# Which precursor depletion gives the most even film on a spinning wafer in a planetary reactor?

## Question

I am modelling GaN growth in a radial-flow reactor with planetary motion. Gas enters at the centre of a large disc and flows outward. The wafers have a diameter of 150 mm. Their centres sit at an orbit radius of 220 mm, and each wafer also spins about its own axis.

Without any motion, the growth rate falls with distance $\rho$ from the disc axis as $R_0e^{-\alpha\rho^2}$, and I can change $\alpha$ through the gas flow. My idea was to put the inflection point of this curve at the orbit radius $d$, which means $\alpha d^2=1/2$. The profile has no curvature there, so I expected the spin to average out the remaining slope. My calculated film is still thickest at the wafer centre.

What is wrong with the argument, which $\alpha$ should I choose, and how much non-uniformity is left?

## Answer

Choose $\alpha d^2=1$. The error proportional to $s^2$ then vanishes, where $s$ is the distance from the wafer centre, and the leading relative error is

$$-\frac14\left(\frac sd\right)^4 .$$

The inflection point is the wrong target because a spinning wafer averages over a circle, and a circle also samples the direction across the flow. The derivation below starts from the gas balance and ends with your wafer size.

### 1. Premises and conventions

- The gas flows radially outward with a constant volume flow $Q$, taken at reactor temperature and pressure. This presumes a dilute precursor and uniform temperature and pressure.
- Growth is limited by one gallium-bearing precursor. Its flow-averaged concentration is $c(\rho)$, and radial diffusion is left out.
- The disc consumes precursor at the rate $kc$ per unit area, with one constant $k$ for wafers and for the disc surface between them. The ceiling consumes none. Consumption begins at an inner radius $\rho_i$.
- The rate pattern is steady in the laboratory frame and does not depend on the motion of disc or wafers.
- A wafer of radius $S$ has its centre at orbit radius $d$, and it lies wholly in the consuming region, so $\rho_i\le d-S$.
- The wafer turns at a constant, nonzero angular speed relative to the line joining the disc axis to the wafer centre. Growth lasts a whole number of these relative turns; section 8 drops this last condition.

The relative speed is what counts. A wafer fixed to the disc rotates once per orbit in the laboratory, yet each of its points keeps a constant $\rho$ and receives no averaging.

### 2. The stationary profile

The precursor flow through a cylinder of radius $\rho$ is $Qc(\rho)$. Between $\rho$ and $\rho+d\rho$ the disc removes $kc\,2\pi\rho\,d\rho$. The balance is therefore

$$Q\frac{dc}{d\rho}=-2\pi k\rho\,c .$$

Separating the variables and integrating from $\rho_i$ gives

$$c(\rho)=c(\rho_i)\,e^{-\alpha(\rho^2-\rho_i^2)},\qquad \alpha=\frac{\pi k}{Q}.$$

If each unit of consumed precursor adds a film volume $\Omega$, the growth rate is $R=\Omega kc$, or

$$R(\rho)=R_0e^{-\alpha\rho^2},\qquad R_0=\Omega k\,c(\rho_i)\,e^{\alpha\rho_i^2}.$$

So $\rho_i$ enters the constant $R_0$ and leaves the shape unchanged. The fraction of precursor consumed before radius $\rho$ is

$$X(\rho)=1-e^{-\alpha(\rho^2-\rho_i^2)} .$$

Choosing $\alpha$ thus means choosing the depletion. At fixed $k$, a larger flow makes $\alpha$ smaller.

### 3. Averaging over the spin

Take a point at distance $s$ from the wafer centre. Let $\theta$ be the angle between the outward orbit radius and the line from the wafer centre to the point. The cosine rule gives

$$\rho^2=d^2+s^2+2ds\cos\theta .$$

Because $\theta$ advances uniformly, the time average over whole turns is an average over $\theta$:

$$\langle R\rangle(s)=R_0e^{-\alpha(d^2+s^2)}\,\frac1{2\pi}\int_0^{2\pi}e^{-z\cos\theta}\,d\theta,\qquad z=2\alpha ds .$$

Expand the exponential in the integral. Its series converges uniformly in $\theta$, so it may be integrated term by term. Odd powers of $\cos\theta$ average to zero. For even powers, write

$$\cos^{2m}\theta=\frac{(e^{i\theta}+e^{-i\theta})^{2m}}{4^m}.$$

The term without $\theta$ survives the average, and it is

$$\frac1{2\pi}\int_0^{2\pi}\cos^{2m}\theta\,d\theta=\frac{1}{4^m}\binom{2m}{m}=\frac{(2m)!}{4^m(m!)^2}.$$

The factor $(2m)!$ cancels the one in the exponential series. Hence

$$\frac1{2\pi}\int_0^{2\pi}e^{-z\cos\theta}\,d\theta=\sum_{m=0}^{\infty}\frac{(z^2/4)^m}{(m!)^2}=I_0(z),$$

where $I_0$ is the modified Bessel function of the first kind and order zero. The mean growth rate is

$$\boxed{\langle R\rangle(s)=R_0\,e^{-\alpha(d^2+s^2)}\,I_0(2\alpha ds)}$$

The orbital motion needs no further average, since $R$ depends on $\rho$ and not on the azimuth around the disc axis.

### 4. Removing the quadratic error

Use the dimensionless quantities

$$a=\alpha d^2,\qquad u=\frac{s^2}{d^2}.$$

At the wafer centre $\langle R\rangle(0)=R_0e^{-a}$. Since $z^2/4=a^2u$, the rate relative to the centre is

$$g(u)=\frac{\langle R\rangle(s)}{\langle R\rangle(0)}=e^{-au}\sum_{m=0}^{\infty}\frac{(a^2u)^m}{(m!)^2}.$$

Multiply the two series:

$$g=\left(1-au+\frac{a^2u^2}{2}-\cdots\right)\left(1+a^2u+\frac{a^4u^2}{4}+\cdots\right).$$

Collecting equal powers of $u$ gives

$$g=1+a(a-1)\,u+\left(\frac{a^2}{2}-a^3+\frac{a^4}{4}\right)u^2+O(u^3).$$

The linear term in $u$ is the quadratic term in $s$. It vanishes at $a=0$ and at $a=1$. The root $a=0$ describes a reactor without depletion: the rate is uniform, but $X(\rho)$ tends to zero as $\alpha\to0$ at fixed radius, so the disc uses a vanishing fraction of the precursor. The root with finite depletion is

$$\boxed{\alpha d^2=1}$$

For $a=1$ the coefficient of $u^2$ is $1/2-1+1/4=-1/4$. The coefficient of $u^3$ follows from the same product:

$$-\frac16+\frac12-\frac14+\frac1{36}=\frac19 .$$

The relative error with respect to the wafer centre is therefore

$$\boxed{g-1=-\frac14\left(\frac sd\right)^4+\frac19\left(\frac sd\right)^6+O\!\left(\frac{s^8}{d^8}\right)}$$

In terms of the gas, the condition reads $Q=\pi kd^2$. The flow must equal the consumption velocity $k$ times the area of the circle on which the wafer centres travel. If consumption starts at the disc axis, $\rho_i=0$, the fraction consumed before the orbit radius is $1-1/e$.

### 5. Why the inflection point fails

Let $F$ be any smooth rate pattern on the disc, with local Cartesian coordinates $x,y$ measured from the wafer centre. On a circle of radius $s$ the averages are

$$\langle x\rangle=\langle y\rangle=\langle xy\rangle=0,\qquad \langle x^2\rangle=\langle y^2\rangle=\frac{s^2}{2}.$$

The third-order Taylor terms also average to zero, because they change sign when $(x,y)$ goes to $(-x,-y)$. What remains is

$$\langle F\rangle=F+\frac{s^2}{4}\left(\frac{\partial^2F}{\partial x^2}+\frac{\partial^2F}{\partial y^2}\right)+O(s^4).$$

So the spin responds to the Laplacian, not to the radial second derivative alone. For a pattern that depends on $\rho$,

$$\nabla^2F=F''+\frac{F'}{\rho}.$$

Your argument sets $F''$ to zero and omits $F'/\rho$. That second term is the curvature across the flow: a sideways step from the wafer centre also increases the distance from the disc axis, and the rate drops.

For $F=e^{-\alpha\rho^2}$ the two parts are

$$F''=(4\alpha^2\rho^2-2\alpha)F,\qquad \frac{F'}{\rho}=-2\alpha F,$$

and their sum is

$$\nabla^2F=4\alpha(\alpha\rho^2-1)F .$$

It vanishes at $\alpha\rho^2=1$, in agreement with section 4. There the upward curvature along the flow balances the downward curvature across it.

At the inflection point, $\alpha d^2=1/2$, the quadratic error is $-s^2/(4d^2)$. This is the minimum of $a(a-1)s^2/d^2$ over all $a$. Between the two roots $a=0$ and $a=1$, your setting therefore gives the largest quadratic error in magnitude.

### 6. The shape over the whole wafer

The expansion describes the neighbourhood of the wafer centre. The location of the extremes can be settled without truncating it. With $t=a^2u$, define

$$A(t)=\sum_{m=0}^\infty\frac{t^m}{m!\,(m+1)!},\qquad B(t)=\sum_{m=0}^\infty\frac{t^m}{(m!)^2}.$$

Differentiating $g=e^{-au}B(a^2u)$ gives

$$g'(u)=a\,e^{-au}\left[aA(t)-B(t)\right].$$

The sign depends on the quotient $A/B$. Call the coefficients $A_m$ and $B_m$. Pairing the terms $(m,j)$ and $(j,m)$ in the numerator of its derivative yields

$$A'B-AB'=\sum_{m>j}(m-j)(A_mB_j-A_jB_m)\,t^{m+j-1}.$$

Here $A_m/B_m=1/(m+1)$ falls with $m$, so every bracket is negative. Thus $A/B$ decreases from its value 1 at $t=0$, and two cases follow.

- For $0<a\le1$, $g'<0$ at every $u>0$. The film is thickest at the wafer centre and thinnest at the edge.
- For $a>1$, $g$ first rises. Its slope can change sign at most once, from positive to negative. The minimum over the wafer then lies at the centre or at the edge.

At $a=1$ the full centre-to-edge difference, relative to the centre, is consequently

$$1-e^{-U}I_0(2\sqrt U),\qquad U=\frac{S^2}{d^2},$$

with leading term $U^2/4$.

### 7. A small correction for a finite wafer

The choice $a=1$ makes the film as flat as possible at the wafer centre, among settings with finite depletion. If the aim is the smallest spread over the whole wafer, a small quadratic rise can offset part of the quartic fall.

Write

$$a=1+\frac{\kappa U}{4},\qquad x=\frac{u}{U}=\frac{s^2}{S^2},\qquad 0\le x\le1,$$

with $\kappa$ fixed as $U$ becomes small. Then $a(a-1)=\kappa U/4+O(U^2)$, and the coefficient of $u^2$ is $-1/4+O(U)$. Hence

$$g-1=\frac{U^2}{4}(\kappa x-x^2)+O(U^3).$$

**Peak-to-valley range.** For $0\le\kappa\le2$, the parabola $\kappa x-x^2$ has its maximum $\kappa^2/4$ at $x=\kappa/2$. Its minimum is the smaller of 0 at the centre and $\kappa-1$ at the edge. The range of the parabola is therefore

$$\max\left[\frac{\kappa^2}{4},\left(1-\frac{\kappa}{2}\right)^2\right].$$

The first entry rises with $\kappa$ and the second falls, so the smallest range occurs where they meet, at $\kappa=1$, and equals $1/4$. For $\kappa<0$ the range is $1-\kappa$, and for $\kappa>2$ it is $\kappa-1$. Both exceed 1.

**Standard deviation.** Equal areas of the wafer correspond to equal intervals of $x$, because $s\,ds$ is proportional to $dx$. The area variance of the parabola is

$$\int_0^1(\kappa x-x^2)^2dx-\left[\int_0^1(\kappa x-x^2)dx\right]^2=\frac{(\kappa-1)^2}{12}+\frac1{180}.$$

It too is smallest at $\kappa=1$. At $\kappa=0$ it is $16/180$, so the standard deviation falls by a factor of four.

Both measures select the same setting:

$$\alpha d^2=1+\frac{S^2}{4d^2}.$$

To leading order in $U$, the range drops from $U^2/4$ to $U^2/16$. This is the optimum near $a=1$; the uniform limit without depletion, $a\to0$, remains a separate branch.

### 8. How many turns are needed

Suppose growth lasts $n$ relative turns, with $n$ not necessarily whole. At wafer radius $s$ the instantaneous rate divided by its mean is

$$r(\theta)=\frac{e^{-z\cos\theta}}{I_0(z)} .$$

Whole turns contribute no error. The unfinished turn contributes an integral of $r-1$ over part of the circle. Since $r-1$ averages to zero, its positive and negative parts have equal size. Measured in turns, that size is

$$P=\frac1\pi\int_{\theta_*}^{\pi}(r-1)\,d\theta,\qquad \cos\theta_*=-\frac{\ln I_0(z)}{z},$$

where $r>1$ for $\theta_*<\theta\le\pi$. No partial arc can collect more than $P$ or less than $-P$. The relative thickness error from the unfinished turn is thus at most $P/n$ in magnitude. The wafer centre has constant $\rho$ and no such error.

### 9. Illustration with your wafers

The wafer radius is $S=$ 75 mm and the orbit radius is $d=$ 220 mm, so $S/d=$ 0.341. For the gas side of this model I take an assumed consumption velocity $k=$ 0.02 m/s and an assumed inner radius $\rho_i=$ 50 mm. Let the film at the wafer centre be 2000 nm thick.

The condition $\alpha d^2=1$ requires

$$\alpha=\frac1{d^2},\qquad Q=\pi kd^2 .$$

This gives $\alpha=$ 20.7 m⁻² and $Q=$ 3040 cm³/s at reactor conditions. The fraction of precursor consumed before the orbit radius is 61.3 %.

Without spin, the growth rates at the innermost and outermost points of the wafer would have the ratio $e^{4S/d}=$ 3.91. With spin, the leading formula predicts an edge deficit of $U^2/4=$ 0.338 %. The full Bessel expression gives 0.321 %.

The table compares three settings at the same $k$ and the same centre thickness. The range is the largest minus the smallest thickness on the wafer, evaluated with the full expression for $g$.

| Setting | $\alpha d^2$ | $Q$ (cm³/s) | Range (% of centre) | Range (nm) |
|---|---|---|---|---|
| Inflection point at the orbit | 1/2 | 6080 | 2.88 | 57.7 |
| Quadratic error removed | 1 | 3040 | 0.321 | 6.41 |
| Corrected for wafer size | 1.03 | 2960 | 0.0935 | 1.87 |

In the last row the film is thickest on a ring at $s=$ 51.8 mm and thinnest at the edge.

The spin average of section 3, taken relative to the wafer centre, is plotted against $s$ for the three settings in the table, with $d=$ 220 mm and $S=$ 75 mm held fixed. With the inflection point at the orbit, the film thins steadily to 2.88 % below its centre thickness at the edge, while the other two profiles stay close to zero across the whole wafer.

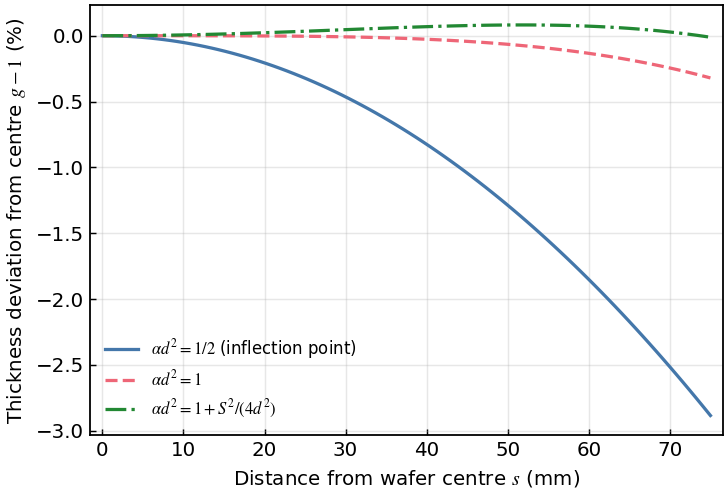

For $\alpha d^2=1$, the unfinished-turn constant at the wafer edge is $P=$ 0.207. Its bound $P/n$ falls below the edge deficit once the wafer has made more than 64.5 relative turns.

The percentages for whole turns follow from $S/d$ and $\alpha d^2$ alone. The flows also depend on the assumed $k$, and the consumed fraction on the assumed $\rho_i$. For your reactor model, the change to make is from $Q=2\pi kd^2$ to $Q=\pi kd^2$: half the flow moves the zero of the Laplacian onto the orbit of the wafer centres.